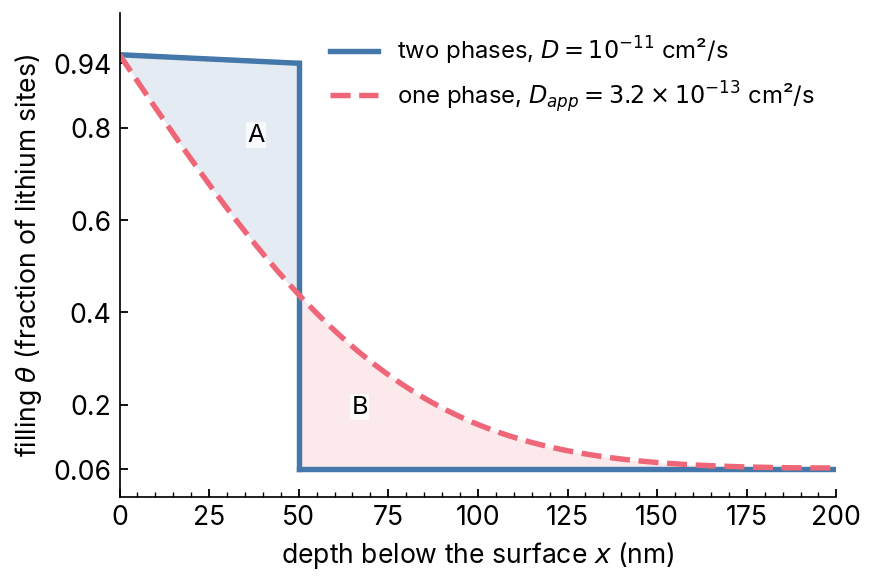

**1. A model lithium film, 200 nm thick with its back face blocked, has spent 60 s under a 10 mV step. Why must areas A and B be equal?**

$D_{\rm app}$ is the diffusivity that a single-phase analysis needs to reproduce the charge taken up by the two-phase film. Both profiles therefore hold the same lithium: what the dashed curve lacks in A, it carries ahead of the front in B. The charge fixes the total area, not its shape.

**2. Can the error in diffusivity be read from the curves alone?**

Yes, at the surface. Both uptakes grow as $\sqrt t$, so equal charge also means equal current, and diffusivity times surface slope must agree. The dashed curve drops by about 0.23 in the first 20 nm, or 0.0115 per nm. The blue line drops by about 0.02 across the whole rich layer, or 0.0004 per nm. The slope ratio is about 29; the legend's diffusivities give 31.

**3. If diffusion in the rich layer is that fast, what holds the front back?**

Compare the blue line's gentle fall with its vertical drop. The first drives the flux; the second is the filling each new slice requires. With $D=1000$ nm²/s, the flux is about $1000\times0.0004=0.4$ nm/s in filling units. Divided by the drop of 0.88, it gives a front speed of 0.45 nm/s. Growth as $\sqrt t$ independently demands half the front depth divided by 60 s: read the depth and the two estimates nearly agree.

**4. When would the current begin to separate the two pictures?**

By 540 s, $\sqrt t$ scaling has tripled every depth. The front is still inside the film, and the flat poor phase ahead carries no flux, so the current keeps its $1/\sqrt t$ law. The dashed filling now near B would have reached the back face. Blocked there, lithium piles up and the current falls below that law. A persistent $1/\sqrt t$ current thus contradicts one phase with constant diffusivity; a diffusivity varying strongly with filling makes the contrast weaker.